Fringe period and interface velocity in time-resolved reflectivity

In solid-phase epitaxial regrowth an amorphous layer on a crystal becomes thinner as the interface between them moves toward the free surface. Time-resolved reflectivity follows this motion by recording the fraction R of a probe beam that the wafer reflects. The wave reflected at the surface interferes with the wave returned from the buried interface, so R oscillates as the layer thins. One full oscillation is called a fringe, and its duration τ is the fringe period.

We derive the thickness consumed during one fringe, and from it the interface velocity, first for a transparent layer and then for an absorbing one.

1. Premises and conventions

Premise 1, geometry. There are three homogeneous, isotropic, linear and nonmagnetic media with flat, parallel, abrupt boundaries. The coordinate z points into the wafer and is measured from its surface. Medium 0 is the ambient, at z < 0, with refractive index N₀ = 1. Medium 1 is the amorphous layer, at 0 < z < L, with complex index N₁ = n + iκ. Medium 2 is the crystal, at z > L, with complex index N₂. The real parts of N₁ and N₂ exceed 1. No light returns from the back of the wafer.

Premise 2, probe. The probe is a monochromatic plane wave of vacuum wavelength λ. It arrives in the x–z plane at an angle θ₀ to the surface normal, with 0 ≤ θ₀ < π/2. It is either s-polarized, with its electric field perpendicular to that plane, or p-polarized, with its electric field in that plane.

Premise 3, temperature. The temperature is uniform and constant during the record. The indices are those at the anneal temperature and the probe wavelength, and they do not change with time.

Premise 4, motion. The stack changes through the motion of the buried interface, and L decreases steadily. The interface velocity is defined as the rate at which amorphous thickness is consumed:

v = −dL/dt > 0.

At each instant the reflectance is taken to be that of a stationary stack with the current thickness L.

Fields vary in time as exp(−iωt), so an absorbing medium has an index with a positive imaginary part. The vacuum wavenumber is k = 2π/λ. An asterisk denotes the complex conjugate, and Re denotes the real part.

2. The waves in each medium

Write a plane wave as exp[ik(Kx·x + Kz·z)], where K = (Kx, 0, Kz) is the wave vector in units of k. In a medium of index N, the laws of Faraday and Ampère become

K × E = Z₀H and K × Z₀H = −N²E,

where Z₀ is the impedance of vacuum. The second relation shows that K·E = 0. Substituting the first into the second then gives Kx² + Kz² = N².

The boundary conditions must hold at every x, so all the waves share the x dependence of the incident wave, and Kx = sin θ₀ in all three media. In medium j this leaves Kz = ±qⱼ, with

qⱼ = √(Nⱼ² − sin²θ₀).   (1)

We take the root with positive real part. Its imaginary part is then positive or zero, and the upper sign describes a wave that travels into the wafer without growing. In the ambient, q₀ = cos θ₀.

For a transparent layer, κ = 0, define the internal angle θA by Snell's law. Equation (1) then takes a geometric form:

sin θ₀ = n sin θA,   q₁ = n cos θA.   (2)

The boundary conditions involve the field components parallel to the surface, which we call Et and Ht. For s polarization set Et = Ey and Ht = −Z₀Hx. The x component of Faraday's law gives Ht = Kz·Et. For p polarization set Et = Ex and Ht = Z₀Hy. The x component of Ampère's law gives Kz·Ht = N²Et. Both cases can be written as

Ht = ±Yⱼ Et, with Yⱼ = qⱼ for s and Yⱼ = Nⱼ²/qⱼ for p.   (3)

The sign is that of the direction of travel, and Yⱼ is called the admittance of the medium. Its real part is positive in both cases: for s by the choice of root, and for p because Nⱼ²/qⱼ = qⱼ + sin²θ₀/qⱼ. With Eq. (3), one calculation covers both polarizations.

3. The reflection amplitude of the stack

Give the incident wave unit amplitude and omit the common dependence on x and t. The tangential electric field is

ambient: Et = exp(ikq₀z) + r exp(−ikq₀z),
layer: Et = A exp(ikq₁z) + B exp(−ikq₁z),
crystal: Et = D exp[ikq₂(z − L)].

The crystal holds a single wave because nothing returns from the back of the wafer. The four unknowns r, A, B and D are fixed by the continuity of Et and Ht at the two boundaries.

Begin at the buried interface, z = L. With the abbreviation β = kq₁L, the two conditions are

A exp(iβ) + B exp(−iβ) = D,
Y₁[A exp(iβ) − B exp(−iβ)] = Y₂D.   (4)

Multiply the first by Y₂ and subtract it from the second to eliminate D:

(Y₁ − Y₂) A exp(iβ) = (Y₁ + Y₂) B exp(−iβ).

The ratio w = B/A of the returning wave to the ingoing wave, just below the surface, is therefore

w = b exp(2iβ), with b = (Y₁ − Y₂)/(Y₁ + Y₂).   (5)

Here b is the reflection coefficient of the buried interface, and exp(2iβ) accounts for the trip down through the layer and back.

At the surface, z = 0, the conditions are

1 + r = A(1 + w),
Y₀(1 − r) = Y₁A(1 − w).   (6)

Eliminating A gives Y₀(1 − r)(1 + w) = Y₁(1 + r)(1 − w). Collecting the terms in r gives

r[(Y₀ + Y₁) + (Y₀ − Y₁)w] = (Y₀ − Y₁) + (Y₀ + Y₁)w.

After division by Y₀ + Y₁,

r = (a + w)/(1 + aw), with a = (Y₀ − Y₁)/(Y₀ + Y₁).   (7)

The coefficient a is that of the ambient–amorphous boundary alone. Since Y₀ is positive and Y₁ has a positive real part, |a| < 1. The incident and reflected waves travel in the same medium at the same angle, so the reflectance is R = |r|².

Equation (7) solves the full boundary problem and so includes all multiple reflections in the layer. By Premise 3, a and b are constant during the anneal. The time dependence of R enters through L in the factor exp(2iβ).

4. The thickness of one fringe in a transparent layer

Let κ = 0. Then q₁, Y₁, a and β are real. The crystal may still absorb, so write b = |b| exp(iφ₀), with a constant phase φ₀. Since Y₁ is positive and Y₂ has a positive real part, |b| < 1. Equations (2) and (5) give w = |b| exp(iφ), where

φ = 4πnL cos θA/λ + φ₀.   (8)

The squared modulus of Eq. (7) is

R = (a² + |b|² + 2a|b| cos φ)/G,
G = 1 + a²|b|² + 2a|b| cos φ.   (9)

The denominator G is at least (1 − |a||b|)², so it is positive. When the numerator is subtracted from G, the cosine cancels and the remainder factorizes:

1 − R = (1 − a²)(1 − |b|²)/G.   (10)

Differentiation of Eq. (10) gives

dR/dφ = −2a|b|(1 − a²)(1 − |b|²) sin φ / G².   (11)

Provided that a and b are both nonzero, this derivative vanishes where sin φ = 0 and nowhere else, and it changes sign at each such point. Maxima and minima therefore alternate, with a step of π in φ between them. Setting cos φ = ±1 in Eq. (9) gives their values:

Rmax = [(|a| + |b|)/(1 + |a||b|)]²,
Rmin = [(|a| − |b|)/(1 − |a||b|)]².   (12)

The curve R(φ) is not a pure cosine, because φ also appears in G. Nevertheless it has one maximum and one minimum in each cycle of 2π, so one fringe corresponds to a change of 2π in φ. Let Λ be the change of thickness that produces it. Equation (8) requires 4πnΛ cos θA/λ = 2π, or

Λ = λ/(2n cos θA) = λ/[2√(n² − sin²θ₀)].   (13)

Neither the polarization nor the index of the crystal appears in Λ. They enter through a, b and φ₀, which set the height of the fringes and their offset in phase.

They also decide whether there are fringes at all. If N₁ = N₂, then b = 0 and the buried interface reflects nothing. For p polarization, a = 0 when 1/cos θ₀ = n²/q₁. Squaring this condition and using Eq. (1) gives tan θ₀ = n, which is Brewster's angle. At that angle Eq. (9) reduces to R = |b|² for every thickness. Both cases are excluded from here on.

The place of the cosine in Eq. (13) can be checked with rays. A ray that crosses the layer twice covers the optical path 2nL/cos θA. It emerges a distance 2L tan θA along the surface from its point of entry. To reach the same outgoing wavefront, the ray reflected at the point of entry covers 2L tan θA sin θ₀ in the ambient. By Snell's law the difference between the two paths is

2nL/cos θA − 2nL sin²θA/cos θA = 2nL cos θA.

This difference changes by one wavelength when L changes by Λ, in agreement with Eq. (13).

5. From thickness to velocity

Equations (8) and (13) give φ = 2πL/Λ + φ₀. With Premise 4, the phase changes at the rate

dφ/dt = −2πv/Λ.

This rate is never zero, so by the chain rule the extrema of the recorded trace R(t) are the extrema of R(φ) found above. Let two successive maxima occur at the times t₁ and t₁ + τ. Between them φ falls by 2π. Integration over that interval gives

∫ v dt = L(t₁) − L(t₁ + τ) = Λ.   (14)

The mean velocity during the fringe is thus Λ/τ. For a constant velocity the fringes are evenly spaced in time, and

v = λ/(2nτ cos θA).   (15)

This is the required relation. It holds under Premises 1 to 4 for a transparent layer with nonzero a and b. The index n is that of the amorphous layer at the anneal temperature, θA is the angle inside that layer, and τ is a full period, from maximum to maximum or from minimum to minimum. At normal incidence the relation becomes v = λ/(2nτ).

If the velocity varies with depth, Eq. (15) gives its mean over each fringe. A maximum and the adjacent minimum are separated by Λ/2 in thickness, so the times of successive extrema give a velocity profile in steps of Λ/2.

A layer of initial thickness L₀ produces L₀/Λ fringes. When L reaches zero, w = b, and Eq. (7) becomes

r = (a + b)/(1 + ab) = (Y₀ − Y₂)/(Y₀ + Y₂).

This is the reflection coefficient of the bare crystal. The trace stays at the corresponding reflectance once regrowth is complete.

The velocity v is measured relative to the amorphous material and its free surface. To find the velocity vc relative to the crystal lattice, let ρa and ρc be the constant numbers of atoms per unit volume in the two phases, and suppose that no material flows sideways. Per unit area and time, ρa·v atoms leave the amorphous phase and ρc·vc atoms join the crystal. Conservation of atoms gives

vc = (ρa/ρc) v.   (16)

The two velocities coincide when the densities are equal. When the densities differ, the free surface moves as well. Displacing the whole stack along z multiplies r by a phase factor and leaves R unchanged, so Eq. (15) is unaffected.

6. An absorbing layer

For κ > 0, write q₁ = q′ + iq″. The real and imaginary parts of the square of Eq. (1) are

q′² − q″² = P and q′q″ = nκ, where P = n² − κ² − sin²θ₀.

Eliminating q″ leaves a quadratic equation for q′², whose positive root gives

q′ = √{[P + √(P² + 4n²κ²)]/2},   q″ = nκ/q′.   (17)

Equation (5) now separates into a decay and a rotation in the complex plane:

w = b exp(−2πγL/Λ) exp(2πiL/Λ),
with Λ = λ/(2q′) and γ = q″/q′.   (18)

This definition of Λ reduces to Eq. (13) for κ = 0. The phase of w still turns through 2π for each thickness Λ consumed, but its modulus grows by the factor exp(2πγ) over the same interval. The trace is therefore not periodic, and we must specify between which points τ is to be read.

For a very thick absorbing layer, w tends to zero and R tends to R∞ = |a|². We use the times at which the trace crosses this level. Take 0 < |b| < 1 and a ≠ 0, so that 1 + aw cannot vanish. Equation (7) gives

R − R∞ = (|a + w|² − |a|²|1 + aw|²)/|1 + aw|².

Expand the two squared moduli:

|a + w|² = |a|² + 2Re(a*w) + |w|²,
|a|²|1 + aw|² = |a|² + 2|a|²Re(aw) + |a|⁴|w|².

The constant terms cancel in the difference. Since |a|²a = a*a², the terms linear in w combine into 2Re(uw), with the nonzero constant u = a*(1 − a²). Hence

R − R∞ = [2Re(uw) + (1 − |a|⁴)|w|²]/|1 + aw|².   (19)

Let ψ be the phase of uw. By Eq. (18), ψ = 2πL/Λ + arg(ub), where arg denotes the phase of a complex number. Taking the factor 2|u||w| out of the numerator gives

R − R∞ = 2|u||w|(cos ψ + ε)/|1 + aw|²,   (20)

where

ε = ε₀ exp(−2πγL/Λ) and ε₀ = (1 − |a|⁴)|b|/(2|u|).

The factor that multiplies cos ψ + ε is positive, so the trace crosses R∞ where cos ψ = −ε. We add two premises, which can be checked from the optical constants:

ε₀ < 1 and g < 1, where g = γε₀/√(1 − ε₀²).   (21)

Define χ = arcsin ε. Because cos(π/2 + χ) = −ε, the crossings satisfy

ψ = 2πm ± (π/2 + χ), with m an integer.   (22)

The angle χ depends on the thickness. Since ε ≤ ε₀, its slope is bounded:

|dχ/dL| = (2π/Λ) γε/√(1 − ε²) ≤ 2πg/Λ.   (23)

The slope of ψ is 2π/Λ, which is larger because g < 1. Each choice of m and sign in Eq. (22) therefore gives at most one crossing.

The sign in Eq. (22) identifies the direction of the crossing. The derivative of cos ψ + ε with respect to L is −(2π/Λ)(sin ψ + γε). At a crossing sin ψ = ±√(1 − ε²), and by Eq. (21) this exceeds γε in magnitude. Since L decreases with time, the upper sign belongs to a rising trace and the lower sign to a falling trace.

Now take two successive crossings in the same direction, at thicknesses L₁ > L₂, and let τ be the time between them. They have the same sign in Eq. (22), and their values of m differ by one. Subtraction gives

2π(L₁ − L₂)/Λ = 2π ± [χ(L₁) − χ(L₂)].   (24)

By the mean value theorem and Eq. (23), the bracket is at most 2πg(L₁ − L₂)/Λ in magnitude. Multiplying Eq. (24) by Λ/(2π) then gives

|(L₁ − L₂) − Λ| ≤ g(L₁ − L₂).

Finally, L₁ − L₂ = vτ, where v is the mean velocity over the interval. Dividing by τ gives

|λ/(2q′τ) − v| ≤ gv.   (25)

For an absorbing layer, then, n cos θA in Eq. (15) is replaced by q′, and τ is read between successive crossings of R∞ in the same direction. The velocity so obtained has a relative error of at most g. As κ tends to zero, g tends to zero and Eq. (15) is recovered.

7. Sensitivity to the inputs

For a transparent layer, Eqs. (13) and (15) give

ln v = ln[λ/(2τ)] − (1/2) ln(n² − sin²θ₀).

Differentiate at fixed λ and use n² − sin²θ₀ = n²cos²θA. To first order, errors δτ, δn and δθ₀ in the inputs change the inferred velocity by

δv/v = −δτ/τ − (1/cos²θA)(δn/n) + [sin θ₀ cos θ₀/(n²cos²θA)] δθ₀,   (26)

with δθ₀ in radians. The angle term vanishes at normal incidence. The coefficient of δn/n is at least 1 in magnitude at every angle. The period fixes the product nv cos θA, so an index taken at a temperature other than that of the anneal carries its error into every velocity inferred from the trace.

8. Numerical illustration

Consider amorphous silicon regrowing on its crystal at 900 K, probed at λ = 1152 nm with s-polarized light at θ₀ = 30°. We represent it by a model with assumed optical constants at this temperature and wavelength: n = 4.0 and κ = 0.05 for the layer, and a real index N₂ = 3.6 for the crystal. The results below belong to this model. The initial thickness is L₀ = 500 nm, and the made-up reading for the exercise is τ = 50 s between successive falling crossings.

Snell's law gives θA = 7.18°, so n cos θA = 3.969. Equation (17) gives q′ = 3.969 and q″ = 0.0504. The relative difference between q′ and n cos θA is 1.3 × 10⁻⁶, so Eqs. (13) and (18) give the same fringe thickness to the figures shown:

Λ = 145.1 nm.

The interface velocity is

v = Λ/τ = 2.90 nm/s.

At this velocity the layer regrows in 172 s and produces 3.44 fringes.

The reflection coefficients have the moduli |a| = 0.642 and |b| = 0.0540. The trace oscillates about R∞ = 0.412 and ends at the bare-crystal value 0.371. With γ = 0.0127, the modulus of w grows by a factor of 1.08 per fringe. Equation (21) is satisfied, with ε₀ = 0.0594 and g = 7.55 × 10⁻⁴. By Eq. (25), the error of the reading rule is at most 0.076% of the velocity.

To check that bound, let the model interface move at the constant velocity just found, so that L = L₀ − vt. Solving R = R∞ numerically with the full amplitude of Eq. (7) gives four falling crossings:

Crossing 1: L = 468.25 nm, t = 10.94 s
Crossing 2: L = 323.02 nm, t = 60.97 s
Crossing 3: L = 177.79 nm, t = 111.00 s
Crossing 4: L = 32.54 nm, t = 161.04 s

Dividing Λ by each of the three intervals returns the velocity that was put in, with relative deviations of −0.061%, −0.066% and −0.071%. All three lie within the bound g.

The rule of reading τ between successive falling crossings of R∞ is shown on the model trace, computed from Eq. (7) with L₀ = 500 nm and v = 2.90 nm/s. The vertical lines mark the first two falling crossings of R∞ = 0.412, which are 50.03 s apart. The fringes grow slowly as the absorbing layer thins, and from t = 172 s, when regrowth is complete, the trace stays at the bare-crystal value 0.371.

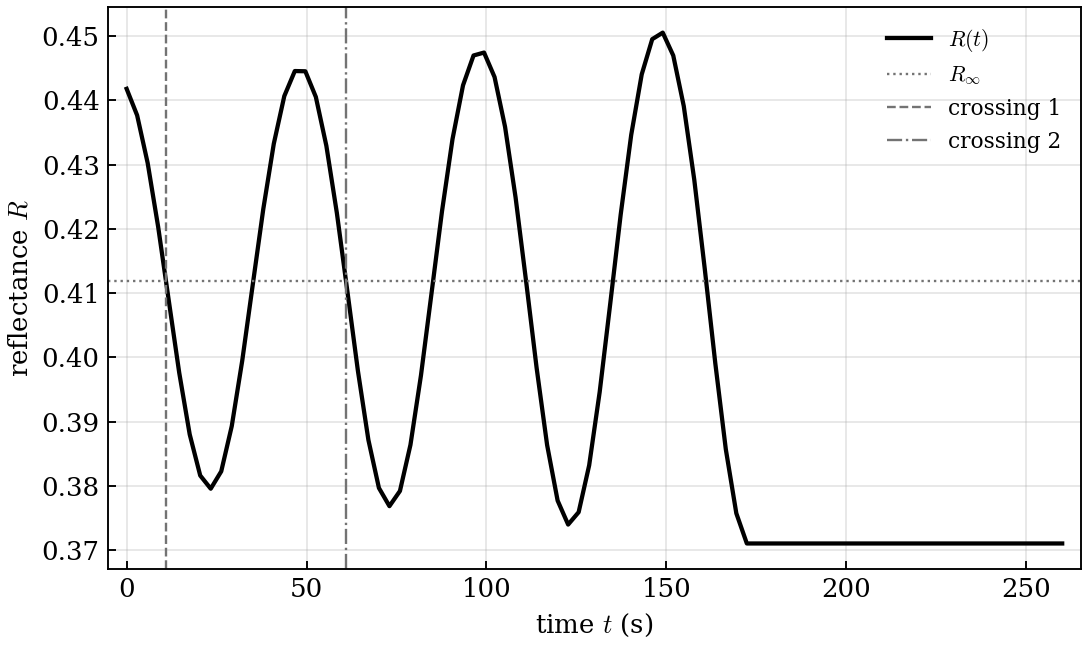

By Eq. (26), an index that is 1% too high lowers the inferred velocity by 1.02% to first order, which is more than ten times that bound. Using the external angle θ₀ in place of θA in Eq. (15) would raise it by 14.6%. With the internal angle and the assumed index at temperature, the period of 50 s corresponds to an interface velocity of 2.90 nm/s.